\section{Junction temperature and critical power when conductivity falls with temperature}

Consider a transistor on its native substrate, modelled as conducting all its heat to the sink through one material. Let the thermal conductivity of that material be
\begin{equation}
k(T)=k_0\left(\frac{T}{T_0}\right)^{-m},
\label{eq:k}
\end{equation}
where $T_0$ is the absolute temperature of an isothermal sink and $k_0=k(T_0)>0$. Let $R_0$ be the junction-to-sink thermal resistance of the same device computed with the constant conductivity $k_0$. At dissipated power $P$ the steady junction temperature is
\begin{equation}
T_j=T_0\left[1-\frac{(m-1)R_0P}{T_0}\right]^{-1/(m-1)}\quad(m\neq1),
\qquad
T_j=T_0\,e^{R_0P/T_0}\quad(m=1).
\label{eq:result}
\end{equation}
For $m>1$ a steady state requires
\begin{equation}
P<P_c=\frac{T_0}{(m-1)R_0}.
\label{eq:pc}
\end{equation}
At $P=P_c$ and above there is none. For $m\le1$ this model has no critical power.

This page derives the result twice. Route A transforms the temperature field at one fixed power. Route B follows the temperature as the power is raised from zero.

\section{The problem and the meaning of $R_0$}

\subsection{Heat equation}

The device and its substrate fill a bounded, connected region $\Omega$. Its boundary has two parts: the sink surface $\Gamma_s$, of non-zero area, and the remaining surface $\Gamma_h$. Heat may be released inside $\Omega$ or enter through $\Gamma_h$. Write the volume heat density as $P\,g(\mathbf r)$ and the inward heat flux on $\Gamma_h$ as $P\,s(\mathbf r)$, with
\begin{equation}
g\ge0,\qquad s\ge0,\qquad \int_\Omega g\,dV+\int_{\Gamma_h}s\,dA=1 .
\end{equation}
Then $P$ is the total power. The shapes $g$ and $s$ are fixed: they depend neither on $P$ nor on $T$. Where $s=0$ the surface is insulated.

With $\partial_n$ the derivative along the outward normal, Fourier's law and energy conservation give
\begin{align}
-\nabla\cdot\left[k(T)\nabla T\right]&=P\,g &&\text{in }\Omega, \label{eq:heat}\\
T&=T_0 &&\text{on }\Gamma_s, \label{eq:sink}\\
k(T)\,\partial_nT&=P\,s &&\text{on }\Gamma_h. \label{eq:flux}
\end{align}
The sign in \eqref{eq:flux} follows from the outward flux being $-k\,\partial_nT$. A steady state means a finite, positive temperature field that satisfies these three equations. All fields are taken smooth enough for the divergence theorem.

\subsection{Unit response}

Define $\rho(\mathbf r)$ as the temperature rise per unit power for constant conductivity $k_0$:
\begin{equation}
-k_0\nabla^2\rho=g\ \text{ in }\Omega,\qquad
\rho=0\ \text{ on }\Gamma_s,\qquad
k_0\,\partial_n\rho=s\ \text{ on }\Gamma_h .
\label{eq:rho}
\end{equation}
The constant-$k_0$ temperature is then $T_0+P\rho(\mathbf r)$. The junction $\mathbf r_j$ is a point where $\rho$ is largest, and
\begin{equation}
R_0=\rho(\mathbf r_j)=\max_{\mathbf r}\rho(\mathbf r).
\end{equation}

Two properties of $\rho$ are needed.

\textbf{Uniqueness.} Let $d$ be the difference of two solutions of \eqref{eq:rho}. Then $\nabla^2d=0$, with $d=0$ on $\Gamma_s$ and $\partial_nd=0$ on $\Gamma_h$. The divergence theorem gives
\begin{equation}
\int_\Omega|\nabla d|^2\,dV=\oint d\,\partial_nd\,dA-\int_\Omega d\,\nabla^2d\,dV=0 .
\label{eq:unique}
\end{equation}
So $d$ is constant, and its value on the sink makes it zero.

\textbf{Sign.} Let $\rho_-=\min(\rho,0)$. Multiply the first equation of \eqref{eq:rho} by $\rho_-$ and integrate by parts:
\begin{equation}
k_0\int_\Omega|\nabla\rho_-|^2\,dV=\int_\Omega g\,\rho_-\,dV+\int_{\Gamma_h}s\,\rho_-\,dA\le0 .
\end{equation}
The left side cannot be negative, so $\rho_-$ is constant. It vanishes on the sink, hence everywhere, and $\rho\ge0$. Since the total source is 1, $\rho$ is not identically zero, and $R_0>0$.

\section{Route A: transform the temperature at fixed power}

\subsection{Step 1: remove the nonlinearity}

Fix $P$ and suppose that a steady state $T(\mathbf r)$ exists. Define the Kirchhoff variable, here a temperature rise,
\begin{equation}
\theta(\mathbf r)=\frac1{k_0}\int_{T_0}^{T(\mathbf r)}k(T')\,dT' .
\label{eq:theta}
\end{equation}
The derivative of the integral with respect to its upper limit is $k(T)$, so
\begin{equation}
k_0\nabla\theta=k(T)\nabla T .
\label{eq:gradtheta}
\end{equation}
Put this into \eqref{eq:heat}--\eqref{eq:flux}. The result is a linear problem:
\begin{equation}
-k_0\nabla^2\theta=P\,g,\qquad
\theta=0\ \text{ on }\Gamma_s,\qquad
k_0\,\partial_n\theta=P\,s\ \text{ on }\Gamma_h .
\end{equation}
This is $P$ times problem \eqref{eq:rho}. By uniqueness,
\begin{equation}
\theta(\mathbf r)=P\rho(\mathbf r),\qquad \theta(\mathbf r_j)=R_0P .
\label{eq:thetaj}
\end{equation}

\subsection{Step 2: do the integral}

Substitute $t=T'/T_0$ in \eqref{eq:theta}. For $m\neq1$,
\begin{equation}
\theta=T_0\int_1^{T/T_0}t^{-m}\,dt
=\frac{T_0}{m-1}\left[1-\left(\frac T{T_0}\right)^{-(m-1)}\right].
\label{eq:thetaT}
\end{equation}
For $m=1$ the integral is $\theta=T_0\ln(T/T_0)$.

\subsection{Step 3: invert at the junction}

Set $\theta=R_0P$ and $T=T_j$ in \eqref{eq:thetaT}:
\begin{equation}
\left(\frac{T_j}{T_0}\right)^{-(m-1)}=1-\frac{(m-1)R_0P}{T_0}.
\label{eq:invert}
\end{equation}
Raising both sides to the power $-1/(m-1)$ gives the first form of \eqref{eq:result}. The logarithm for $m=1$ gives the second.

\subsection{Step 4: find when a steady state exists}

Let $m>1$. The left side of \eqref{eq:invert} is positive for every finite $T_j$, so the right side must be positive too. This is the condition $P<P_c$. A steady state at $P\ge P_c$ would contradict \eqref{eq:invert}.

The condition is also sufficient. For $P<P_c$ define
\begin{equation}
T(\mathbf r)=T_0\left[1-\frac{(m-1)P\rho(\mathbf r)}{T_0}\right]^{-1/(m-1)} .
\label{eq:field}
\end{equation}
Because $\rho\le R_0$, the bracket is positive at every point. Differentiation gives $\nabla T=P\,(T/T_0)^m\nabla\rho$, hence $k(T)\nabla T=k_0P\nabla\rho$. With \eqref{eq:rho}, this satisfies \eqref{eq:heat} and \eqref{eq:flux}, and $\rho=0$ gives \eqref{eq:sink}. A steady state exists.

For $m<1$ the bracket equals $1+(1-m)P\rho/T_0$. It is at least 1 because $\rho\ge0$, so the same construction works at every $P\ge0$. For $m=1$ the field $T_0\exp(P\rho/T_0)$ works at every $P\ge0$.

How much power can the device dissipate in a steady state if its junction may become ever hotter? The figure shows the scaled power $R_0P/T_0$ against $T_j/T_0$ for four fixed exponents $m$, with $R_0$ and $T_0$ absorbed in the axes. For $m=2$ and $m=3$ the curves flatten towards the marked critical powers $R_0P_c/T_0=1/(m-1)$, while for $m=1/2$ and $m=1$ the power grows without bound as $T_j$ increases.

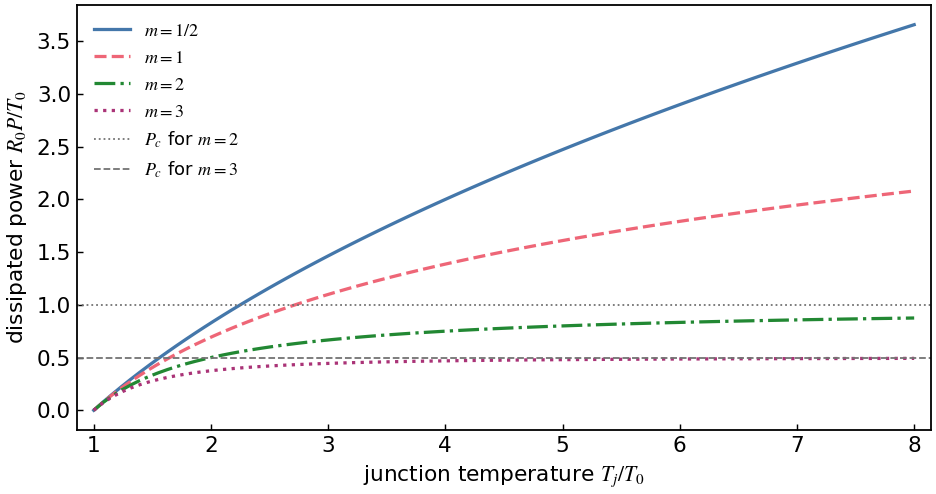

\section{Route B: raise the power step by step}

\subsection{Step 1: differentiate the heat equation with respect to power}

Now consider a family of steady states $T(\mathbf r;P)$ that starts from $T=T_0$ at $P=0$ and is differentiable in $P$. Let
\begin{equation}
u(\mathbf r;P)=\frac{\partial T}{\partial P}
\end{equation}
be the extra temperature per extra watt. Differentiating the flux term in \eqref{eq:heat} produces two contributions, one from $\nabla T$ and one from $k(T)$:
\begin{equation}
\frac{\partial}{\partial P}\left[k\nabla T\right]
=k\nabla u+\frac{dk}{dT}\,u\,\nabla T
=\nabla(k\,u).
\label{eq:product}
\end{equation}
The last equality is the product rule, with $\nabla k=(dk/dT)\nabla T$. The derivative of the whole problem is therefore
\begin{equation}
-\nabla^2(k\,u)=g,\qquad
k\,u=0\ \text{ on }\Gamma_s,\qquad
\partial_n(k\,u)=s\ \text{ on }\Gamma_h .
\end{equation}
The sink condition holds because $T$ stays at $T_0$ there, so $u=0$. Comparison with \eqref{eq:rho} and uniqueness give $k\,u=k_0\rho$, or
\begin{equation}
\frac{\partial T}{\partial P}=\rho(\mathbf r)\,\frac{k_0}{k(T)}
=\rho(\mathbf r)\left(\frac T{T_0}\right)^m .
\label{eq:ode}
\end{equation}
At the junction this is the differential thermal resistance:
\begin{equation}
\frac{dT_j}{dP}=R_0\left(\frac{T_j}{T_0}\right)^m .
\label{eq:rdiff}
\end{equation}
It depends on the local temperature $T_j$, although the conductivity varies along the whole heat path.

\subsection{Step 2: solve the equation in power}

For $m\neq1$ follow the quantity $v=(T_j/T_0)^{1-m}$. By the chain rule and \eqref{eq:rdiff},
\begin{equation}
\frac{dv}{dP}=\frac{1-m}{T_0}\left(\frac{T_j}{T_0}\right)^{-m}\frac{dT_j}{dP}
=-\frac{(m-1)R_0}{T_0}.
\end{equation}
The slope is constant. With $v=1$ at $P=0$,
\begin{equation}
v=1-\frac{(m-1)R_0P}{T_0},
\label{eq:v}
\end{equation}
and $T_j=T_0\,v^{-1/(m-1)}$ is the first form of \eqref{eq:result}. For $m=1$, \eqref{eq:rdiff} reads $d\ln T_j/dP=R_0/T_0$, which integrates to the exponential.

\subsection{Step 3: follow the family to its end}

Let $m>1$. As $P$ approaches $P_c$ from below, $v$ falls to zero and $T_j$ grows without bound. If the family reached $P_c$, continuity would require $v=0$ there. But a finite, positive $T_j$ has $v>0$. The family therefore ends before $P_c$ is reached, which is \eqref{eq:pc} for states connected to $P=0$.

\subsection{Low-power expansion}

Let $y=T_j/T_0$ and $x=R_0P/T_0$. Equation \eqref{eq:rdiff} becomes $dy/dx=y^m$ with $y(0)=1$. Repeated differentiation gives
\begin{equation}
\frac{d^2y}{dx^2}=m\,y^{2m-1},\qquad
\frac{d^3y}{dx^3}=m(2m-1)\,y^{3m-2}.
\label{eq:derivs}
\end{equation}
At $x=0$ these yield
\begin{equation}
T_j=T_0+R_0P+\frac{m(R_0P)^2}{2T_0}+\frac{m(2m-1)(R_0P)^3}{6T_0^2}+O(P^4).
\end{equation}
The first correction to the constant-conductivity rise is proportional to $m$ and is positive for $m>0$.

\section{Worked model: one gate finger}

\subsection{Geometry and resistance}

The model is an oxide-semiconductor transistor on its native substrate. Its parameters are assumed, and the temperatures and powers below belong to the model. Heat enters uniformly through a half-cylindrical surface of assumed radius $a=1$~$\mu$m below a gate finger of assumed width $W=500$~$\mu$m. The sink is a coaxial half-cylinder of assumed radius $b=200$~$\mu$m at $T_0=300$~K. The flat top and the end faces are insulated. The conductivity has the assumed values $k_0=15$~W/(m\,K) and $m=1.3$.

A half-cylinder of radius $r$ has area $\pi rW$. The unit response and the resistance are
\begin{equation}
\rho(r)=\int_r^b\frac{dr'}{k_0\,\pi r'W}=\frac{\ln(b/r)}{\pi k_0W},
\qquad
R_0=\frac{\ln(b/a)}{\pi k_0W}.
\end{equation}
This gives $R_0=225$~K/W. The critical power is $P_c=4.45$~W, or 8.89~W per millimetre of gate width.

\subsection{Junction temperatures}

The table compares three conductivity laws with the same $R_0$. Temperatures are in kelvin.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ (W) & $m=0$ & $m=1$ & $m=1.3$\\
\hline
0.25 & 356 & 362 & 364\\
0.5 & 412 & 436 & 446\\
1 & 525 & 635 & 701\\
\hline
\end{tabular}
\end{center}

The increase along each row follows from $dy/dx=y^m$. Once $y>1$, a larger $m$ gives a larger slope.

At $P=0.5$~W the chord resistance $(T_j-T_0)/P$ is 293~K/W, while the differential resistance \eqref{eq:rdiff} is 377~K/W. The first gives the total rise, the second the response to a small change of power.

\subsection{Power allowed by a temperature limit}

Solving \eqref{eq:invert} for the power at a chosen limit $T_{\max}$ gives
\begin{equation}
P_{\max}=P_c\left[1-\left(\frac{T_{\max}}{T_0}\right)^{-(m-1)}\right].
\end{equation}
For $T_{\max}=500$~K the model permits 0.632~W. The constant-$k_0$ estimate $(T_{\max}-T_0)/R_0$ would permit 0.889~W. The temperature limit is met at a fraction 0.142 of the critical power.

\subsection{A warmer sink}

Let the sink be at $T_1$ while $k_0$, $R_0$ and $T_0$ keep their values as reference constants in \eqref{eq:k}. Replacing the lower limit of \eqref{eq:theta} by $T_1$ leaves $\theta=P\rho$ unchanged, and the integral gives
\begin{equation}
\left(\frac{T_j}{T_0}\right)^{1-m}=\left(\frac{T_1}{T_0}\right)^{1-m}-\frac{(m-1)R_0P}{T_0},
\qquad
P_c(T_1)=P_c(T_0)\left(\frac{T_1}{T_0}\right)^{1-m}.
\label{eq:warm}
\end{equation}
Differentiating the first equation at fixed $P$ yields
\begin{equation}
\frac{\partial T_j}{\partial T_1}=\left(\frac{T_j}{T_1}\right)^m .
\end{equation}
For $m>0$ and $P>0$ this exceeds 1, so the junction warms by more than the sink. With $T_1=350$~K and $P=0.5$~W the model junction reaches 531~K. The sink has warmed by 50~K and the junction by 85.0~K. The critical power has dropped to 4.25~W.

\subsection{Do not insert an averaged resistance}

Equation \eqref{eq:field} acts point by point. Regard $T$ as a function of $\rho$ at fixed $P$. Then
\begin{equation}
\frac{d^2T}{d\rho^2}=\frac{mP^2}{T_0}\left(\frac T{T_0}\right)^{2m-1}\ge0\quad(m\ge0).
\end{equation}
The function is convex. By Jensen's inequality, the mean temperature over a gate is at least the value obtained by inserting the mean of $\rho$. For $m>1$, an averaged $\rho$ in \eqref{eq:pc} also gives a critical power at least as large as the true one, because the mean cannot exceed the maximum $R_0$. Compute $R_0$ at the hottest point.

\section{What each route assumes}

\subsection{Premises shared by both routes}

\begin{itemize}
\item \textbf{Steady Fourier conduction.} The heat flux is $-k(T)\nabla T$ with a local, positive conductivity.
\item \textbf{One material law.} The conductivity depends on position through $T$ alone. This lets $k\nabla T$ become a gradient in \eqref{eq:gradtheta} and $k\,u$ appear under one gradient in \eqref{eq:product}.
\item \textbf{One sink temperature.} The whole of $\Gamma_s$ is at $T_0$, so $\theta$ and $u$ vanish there.
\item \textbf{Prescribed heat input.} The total power and the source shape do not respond to temperature. The remaining surface has a prescribed flux.
\item \textbf{Power law over the temperatures used.} The formula for $T_j$ uses \eqref{eq:k} from $T_0$ to $T_j$. The critical power uses it from $T_0$ to arbitrarily high temperature.
\end{itemize}

The last premise can be made explicit. For any positive, continuous $k(T)$, \eqref{eq:thetaj} requires
\begin{equation}
P<\frac1{R_0k_0}\int_{T_0}^{\infty}k(T)\,dT .
\end{equation}
A finite critical power therefore exists when this integral converges. For \eqref{eq:k} that means $m>1$.

Isotropy can be relaxed. Let the conductivity be a matrix $\mathsf K_0\,(T/T_0)^{-m}$, with $\mathsf K_0$ constant, symmetric and positive definite. Then the flux in Route A becomes $-\mathsf K_0\nabla\theta$, and its power derivative in Route B becomes $-\mathsf K_0\nabla[(T/T_0)^{-m}u]$. Uniqueness follows from $\int\nabla d\cdot\mathsf K_0\nabla d\,dV=0$. Equations \eqref{eq:result} and \eqref{eq:pc} keep their form, with $R_0$ computed from $\mathsf K_0$. This step uses the same exponent $m$ for all directions.

\subsection{Premises particular to Route A}

Route A needs one steady temperature field at the power of interest and an integrable $k(T)$. It does not require neighbouring powers to have steady states, nor does it differentiate $k$. Its existence proof constructs the field \eqref{eq:field}, and its non-existence proof covers every steady state, whether or not it is connected to $P=0$.

\subsection{Premises particular to Route B}

Route B needs a family of steady states that starts at $T_0$ for zero power and is differentiable in $P$, together with a differentiable $k(T)$. Its end-point argument covers states on that family. In return it gives the differential resistance \eqref{eq:rdiff} before the temperature itself is known.

Route A supplies the family that Route B presupposes: the field \eqref{eq:field} equals $T_0$ at $P=0$ and is differentiable in $P$ throughout $0\le P<P_c$ for $m>1$. Its uniqueness at each power excludes any separate family.